# Phonon scattering by threading dislocations: strain field and core

## 1. Result and conventions

**Crystal.** Wurtzite film, $c$ axis along $z$. Straight edge dislocations run along $z$ with areal density $N_D$ and Burgers vectors of length $b$ in the basal plane. The three $\langle11\bar20\rangle$ axes and both signs are equally populated. Positions and signs are uncorrelated.

**Phonons.** Three independent scalar branches, each with $\omega=vk$. The angle between $\mathbf k$ and $z$ is $\alpha$, so $k_\perp=k\sin\alpha$.

**Rate.** $1/\tau$ is the relaxation rate of in-plane momentum: each collision that turns $\mathbf k_\perp$ by $\varphi$ is weighted with $1-\cos\varphi$.

**Claim.** To first order in the perturbation,

$$\frac1\tau=\frac{\eta N_D\gamma^2b^2\,\omega}{\sin^2\alpha}+\frac{\pi^2\mu^2}{4}\,\frac{N_Dr_0^4\,\omega^3}{v^2},\qquad \eta=\frac14\left(\frac{1-2\nu}{1-\nu}\right)^2 .$$

Here $\gamma$ is the Grüneisen constant, $\nu$ the in-plane Poisson ratio of the plane-strain problem, $r_0$ the core radius and $\mu$ the fractional change of mass density in the core. For $0<\nu<1/2$ the bracket lies between 0 and 1, so $\eta<1/4$.

## 2. The perturbation

**Strain.** The wurtzite basal plane is elastically isotropic, so the isotropic plane-strain solution applies. With $\mathbf b$ along $x$,

$$u_x=\frac b{2\pi}\left[\arctan\frac yx+\frac{xy}{2(1-\nu)r^2}\right],$$

$$u_y=-\frac b{2\pi}\left[\frac{1-2\nu}{4(1-\nu)}\ln r^2+\frac{x^2-y^2}{4(1-\nu)r^2}\right].$$

The divergence is the dilatation:

$$\Delta=\partial_xu_x+\partial_yu_y=-\frac{gb}{2\pi}\,\frac{\sin\theta}{r},\qquad g=\frac{1-2\nu}{1-\nu}.$$

Hence $\eta=g^2/4$. A screw dislocation in the same theory has $\Delta=0$, so the coupling below does not act on it.

**Coupling.** Positions and wavevectors refer to the undeformed lattice. The definition $\gamma=-\partial\ln\omega/\partial\ln V$, applied locally, gives $v(\mathbf r)=v(1-\gamma\Delta)$. The model puts this change into the inertia and keeps the stiffness $\rho_0v^2$ fixed:

$$\rho(\mathbf r)=\rho_0(1+2\gamma\Delta),\qquad H=\int d^3r\left[\frac{P^2}{2\rho(\mathbf r)}+\frac{\rho_0v^2}{2}(\nabla u)^2\right],$$

where $P$ is the momentum density conjugate to $u$.

**Core.** For $r<r_0$ the density changes by the further fraction $\mu$, with $|\mu|\ll1$ and $kr_0\ll1$. In all first-order formulas this adds $\mu$ to $2\gamma\Delta$ inside the core.

## 3. Route A: golden rule for phonon quanta

**Matrix element.** To first order in $\Delta$,

$$H'=-\frac{\gamma}{\rho_0}\int d^3r\,\Delta\,P^2 .$$

In a box of volume $V$,

$$P=-i\sum_{\mathbf k}\sqrt{\frac{\hbar\rho_0\omega_k}{2V}}\,(a_{\mathbf k}-a^\dagger_{-\mathbf k})e^{i\mathbf k\cdot\mathbf r}.$$

Two cross terms of $P^2$ contain $a^\dagger_{\mathbf k'}a_{\mathbf k}$. At equal frequencies they give

$$H'_{\mathbf k'\mathbf k}=-\frac{\gamma\hbar\omega}{V}\int d^3r\,\Delta\,e^{-i\mathbf q\cdot\mathbf r},\qquad \mathbf q=\mathbf k'-\mathbf k .$$

Check: a uniform $\Delta$ has the diagonal element $-\gamma\hbar\omega\Delta$, which is the Grüneisen shift.

**Fourier transform.** A straight line conserves $k_z$, so $\mathbf q$ lies in the plane, at angle $\phi_q$ to $\mathbf b$. The angular integral is

$$\int_0^{2\pi}d\theta\,\sin\theta\,e^{-iqr\cos(\theta-\phi_q)}=-2\pi i\sin\phi_q\,J_1(qr).$$

Since $J_1=-J_0'$, $\int_0^\infty J_1(qr)\,dr=1/q$. Therefore

$$\tilde\Delta(\mathbf q)=\frac{igb\sin\phi_q}{q}.$$

The region $r<r_0$ supplies the fraction $1-J_0(qr_0)$ of this, which tends to $(qr_0)^2/4$ for small $qr_0$.

**Average.** Over the three Burgers axes $\sin^2\phi_q$ averages to $1/2$:

$$\overline{|\tilde\Delta|^2}=\frac{g^2b^2}{2q^2},\qquad q^2=2k_\perp^2(1-\cos\varphi).$$

Interference between different dislocations averages to zero because positions and signs are uncorrelated.

**Density of final states.** At fixed $k_z$, $d\omega/dk_\perp=vk_\perp/k$. For a film of area $S$,

$$\sum_{\mathbf k'_\perp}\delta(\omega'-\omega)\to\frac{S}{4\pi^2}\,\frac kv\int_0^{2\pi}d\varphi .$$

**Rate.** The Bose factors of forward and reverse processes combine to $n_{\mathbf k}(1+n_{\mathbf k'})-n_{\mathbf k'}(1+n_{\mathbf k})=n_{\mathbf k}-n_{\mathbf k'}$, so the collision term is linear. With $N_DS$ dislocations the golden rule gives

$$\frac1\tau=\frac{N_D\gamma^2\omega^2k}{2\pi v}\int_0^{2\pi}d\varphi\,(1-\cos\varphi)\,\overline{|\tilde\Delta|^2}.$$

The factor $1-\cos\varphi$ cancels against $q^2$. The integral equals $2\pi\,g^2b^2/(4k_\perp^2)$, and

$$\frac1{\tau_{\rm strain}}=\frac{g^2}{4}N_D\gamma^2b^2\,\omega\,\frac{k^2}{k_\perp^2}.$$

Without the factor $1-\cos\varphi$ the integral diverges at $\varphi=0$. The linear law therefore belongs to the momentum relaxation rate, not to the total collision rate.

**Core.** Replace $\gamma\tilde\Delta$ by $\mu\pi r_0^2/2$, the long-wave transform of half the density change:

$$\frac1{\tau_{\rm core}}=\frac{N_D\omega^2k}{2\pi v}\,\frac{\pi^2\mu^2r_0^4}{4}\,2\pi=\frac{\pi^2\mu^2}{4}\,\frac{N_Dr_0^4\omega^3}{v^2}.$$

The strain amplitude is imaginary and the core amplitude real, so their squares add without a cross term. This completes the claim.

## 4. Route B: partial waves of the classical field

**Wave equation.** The same $H$ gives $\rho(\mathbf r)\ddot u=\rho_0v^2\nabla^2u$. For a wave $\propto e^{ik_zz-i\omega t}$,

$$(\nabla_\perp^2+k_\perp^2)u=Uu,\qquad U=-2\gamma k^2\Delta=\frac{\gamma gbk^2}{\pi}\,\frac{\sin\theta}{r}.$$

**First-order scattering matrix.** The outgoing Green function, defined by $(\nabla_\perp^2+k_\perp^2)G=-\delta$, is

$$G=\frac i4\sum_mH^{(1)}_m(k_\perp r)J_m(k_\perp r')e^{im(\theta-\theta')}\qquad(r>r').$$

An incident $J_{m'}(k_\perp r)e^{im'\theta}$ then produces the far field $\tfrac12\sum_mT_{mm'}H_m^{(1)}(k_\perp r)e^{im\theta}$ with

$$T_{mm'}=-i\pi\int_0^\infty r\,dr\,J_mJ_{m'}U_{m-m'}(r),\qquad U_l=\frac1{2\pi}\int_0^{2\pi}d\theta\,Ue^{-il\theta}.$$

**Plane waves.** For incidence at angle $\phi_0$ insert $e^{i\mathbf k_\perp\cdot\mathbf r}=\sum_{m'}i^{m'}J_{m'}e^{im'(\theta-\phi_0)}$ and the asymptotic form of $H_m^{(1)}$. The amplitude of $e^{ik_\perp r}/\sqrt r$ is, up to a constant phase,

$$f=\frac1{\sqrt{2\pi k_\perp}}\sum_{mm'}t_{mm'}e^{im\theta-im'\phi_0},\qquad t_{mm'}=i^{m'-m}T_{mm'} .$$

**Momentum loss as a commutator.** Use $1-\cos(\theta-\phi_0)=\tfrac12|e^{i\theta}-e^{i\phi_0}|^2$. Multiplication of $f$ by $e^{i\theta}-e^{i\phi_0}$ turns $t_{mm'}$ into

$$D_{mm'}=t_{m-1,m'}-t_{m,m'+1}.$$

This is the commutator of $t$ with the operator that raises $m$ by one. Parseval's theorem gives the momentum-transfer cross-section (a length in two dimensions), averaged over $\phi_0$:

$$\sigma_{\rm tr}=\frac1{2k_\perp}\sum_{mm'}|D_{mm'}|^2 .$$

**Radial integrals.** The strain couples $m$ to $m\pm1$. Define $I_m=\int_0^\infty J_mJ_{m-1}\,dx$.

- From $J_{m-1}-J_{m+1}=2J_m'$ follows $I_m-I_{m+1}=\left[J_m^2\right]_0^\infty=-J_m(0)^2$.
- For $m\ge1$ this is zero, so $I_m=I_1$.
- For $m=0$ it reads $I_0-I_1=-1$. Since $J_{-1}=-J_1$, $I_0=-I_1$, and $I_1=1/2$.
- With $J_{-m}=(-1)^mJ_m$, $I_m=s_m/2$, where $s_m=+1$ for $m\ge1$ and $s_m=-1$ for $m\le0$.

With $U_{\pm1}=\mp i\gamma gbk^2/(2\pi r)$ the elements are

$$t_{m,m-1}=t_{m-1,m}=iCs_m,\qquad C=\frac{\gamma gbk^2}{4k_\perp}.$$

**Sum.** The elements keep the same size for all $m$, so $\sum|t_{mm'}|^2$ diverges: this is the forward divergence of Route A. In $D$ neighbouring elements cancel except where $s_m$ changes sign:

$$|D_{1,-1}|=|D_{0,0}|=2C .$$

These two elements belong to different outgoing orders $m$ and do not interfere, so $\sigma_{\rm tr}$ does not depend on $\phi_0$. Turning $\phi_0$ is equivalent to turning $\mathbf b$, so each of the three Burgers axes gives the same value,

$$\sigma_{\rm tr}=\frac{8C^2}{2k_\perp}=\frac{\gamma^2g^2b^2k^4}{4k_\perp^3}.$$

The in-plane speed is $vk_\perp/k$, so

$$\frac1{\tau_{\rm strain}}=N_D\frac{vk_\perp}{k}\sigma_{\rm tr}=\frac{g^2}{4}\,\frac{N_D\gamma^2b^2\omega}{\sin^2\alpha},$$

as in Route A.

**Core.** Now $U=-\mu k^2$ for $r<r_0$. To leading order in $k_\perp r_0$ the sole element is $t_{00}=i\pi\mu k^2r_0^2/2$. It gives $|D_{1,0}|=|D_{0,-1}|=|t_{00}|$ and

$$\sigma_{\rm tr}=\frac{|t_{00}|^2}{k_\perp}=\frac{\pi^2\mu^2r_0^4k^4}{4k_\perp}.$$

Multiplication by $N_Dvk_\perp/k$ returns the $\omega^3$ term. The cross term of strain and core changes sign with $\mathbf b$, and both signs are equally populated, so the rates add.

## 5. What each route assumes

**Shared premises**

- Scalar branches without conversion between them; coupling through the local dilatation and the inertia.
- Straight parallel lines, uncorrelated positions and signs, equally populated Burgers axes.
- First order in $\gamma\Delta$ and $\mu$; $kr_0\ll1$.

**Route A** assumes quantised phonons in a box, a continuum of final states and the golden rule. It needs the Fourier transform of the perturbation, and no far-field form of the wave.

**Route B** assumes a classical stationary wave and one collision at a time. The far-field form must be reached between dislocations, so $k_\perp N_D^{-1/2}\gg1$. It needs radial integrals, and neither quanta nor a golden rule. Its expansion parameter is explicit: $C\ll1$.

## 6. Thermal conductivity at low temperature

**Direction.** The lines conserve $k_z$ and $\omega$, hence also the velocity component $v\cos\alpha$. In this model they do not relax a heat current along $c$. The following concerns $\kappa_\perp$, for heat flow in the film plane.

**Boltzmann equation.** The driving term varies as the cosine of the azimuth. After the orientation average the collision operator is isotropic in the plane, and this cosine is its eigenfunction with eigenvalue $1/\tau$. So $\tau$ enters $\kappa_\perp$ directly.

**Integral.** The ratio of core rate to strain rate falls as $\omega^2$, so the strain term alone sets the leading low-temperature law. With $x=\hbar\omega/k_BT$ and three branches,

$$\kappa_\perp=\frac{3k_B}{2\pi^2v}\left(\frac{k_BT}{\hbar}\right)^2\frac{\langle\sin^4\alpha\cos^2\beta\rangle}{\eta N_D\gamma^2b^2}\int_0^{\Theta/T}\frac{x^3e^x}{(e^x-1)^2}\,dx .$$

Here $\beta$ is the azimuth and $\Theta$ the Debye temperature. Two powers of $\sin\alpha$ come from the velocity and two from $\tau$. The angular average is $4/15$. For $T\ll\Theta$ the integral becomes $6\zeta(3)$:

$$\boxed{\kappa_\perp=\frac{12\,\zeta(3)}{5\pi^2}\,\frac{k_B^3T^2}{\hbar^2v\,\eta N_D\gamma^2b^2}}$$

So $\kappa_\perp\propto T^2/N_D$ when dislocation strain is the sole source of resistance.

## 7. Numbers for a GaN-like model film

**Inputs.** Compiled values for GaN: $C_{44}=$ 105 GPa (Oses 2018) and $\Theta=$ 600 K (Ioffe Institute). Assumed model parameters: density 6 g/cm³, $b=$ 0.3 nm, $\gamma=$ 1, $\nu=$ 0.25, $r_0=$ 0.3 nm and $\mu=$ 0.1. All branches receive the speed $v=\sqrt{C_{44}/\rho_0}=$ 4180 m/s. The results are those of the model.

The strain rate is compared with the core rate as a function of frequency, for in-plane phonons ($k_z=0$) at $N_D=$ 10⁸ cm⁻² and the parameters above. Over the decade of frequency shown, the strain rate rises by one decade and the core rate by three. The core rate nevertheless stays far below the strain rate throughout.

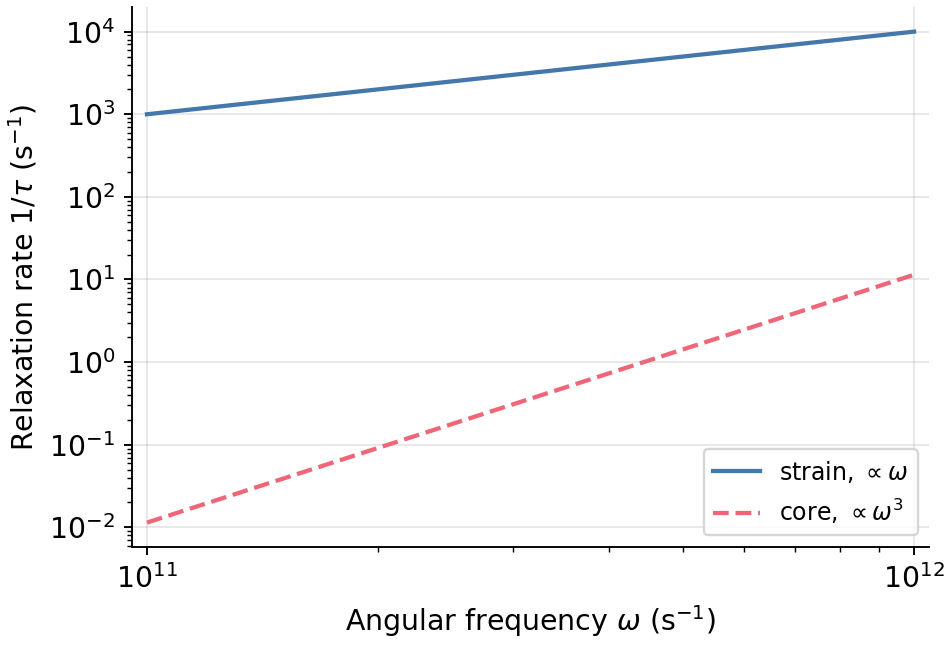

**Scales.** These parameters give $\eta=$ 0.111. At $T=$ 10 K, $\Theta/T=$ 60.0. For an in-plane phonon with $\omega=k_BT/\hbar$:

- the expansion parameter is $C=$ 0.0156;
- the core rate is 0.00196 of the strain rate;
- $k_\perp N_D^{-1/2}=$ 31.3 at the highest density in the table.

| $N_D$ (cm⁻²) | $1/\tau_{\rm strain}$ (s⁻¹) | $\kappa_\perp$, strain alone (W m⁻¹ K⁻¹) |
|---|---|---|
| 10⁸ | 1.31 × 10⁴ | 1.65 × 10⁵ |
| 10⁹ | 1.31 × 10⁵ | 1.65 × 10⁴ |
| 10¹⁰ | 1.31 × 10⁶ | 1650 |

**Film surfaces.** Let the surfaces add an assumed rate $v/L$ with an assumed thickness $L=$ 5 µm. This rate is 8.37 × 10⁸ s⁻¹, larger than each strain rate in the table. The two become equal at

$$N_D^*=\frac{v}{L\,\eta\gamma^2b^2\omega},$$

which is 6.39 × 10¹² cm⁻² at the same frequency. The tabulated conductivities are thus the strain-limited values, not the total conductivity of this model film.

## 8. Contrast: a point strain field

Take randomly oriented axial defects of density $n$ with $\Delta=B\,P_2(\cos\theta)/r^3$, where $B$ is a volume and $\theta$ is measured from the defect axis. The plane-wave expansion gives

$$\tilde\Delta(\mathbf q)=-4\pi B\,P_2(\cos\theta_q)\int_0^\infty\frac{j_2(x)}x\,dx=-\frac{4\pi B}{3}P_2(\cos\theta_q),$$

because $j_2/x=-(j_1/x)'$ and $j_1/x\to1/3$ at $x\to0$. The size of $q$ has dropped out. The orientation average of $P_2^2$ is $1/5$, and the golden rule in three dimensions yields

$$\frac1\tau=\frac{n\gamma^2\omega^2k^2}{4\pi^2v}\int d\Omega\,(1-\cos\varphi)\,\frac{16\pi^2B^2}{45}=\frac{16\pi}{45}\,\frac{n\gamma^2B^2\omega^4}{v^3}.$$

**Power counting.** Let a strain $r^{-p}$ in $d$ transverse dimensions have a nonzero transform $\propto q^{p-d}$. Near $\varphi=0$ the angular integrand, with the weight $1-\cos\varphi$, goes as $\varphi^{2p-d}$, so the integral converges there for $2p>d-1$. Under this condition the squared coupling supplies $\omega^2k^{2(p-d)}$ and the final states $k^{d-1}$, so

$$\frac1\tau\propto\omega^{\,1+2p-d}.$$

The dislocation strain ($d=2$, $p=1$) gives $\omega$. The point strain ($d=3$, $p=3$) gives $\omega^4$. The core has a constant transform in $d=2$, which counts as $p=2$ and gives $\omega^3$.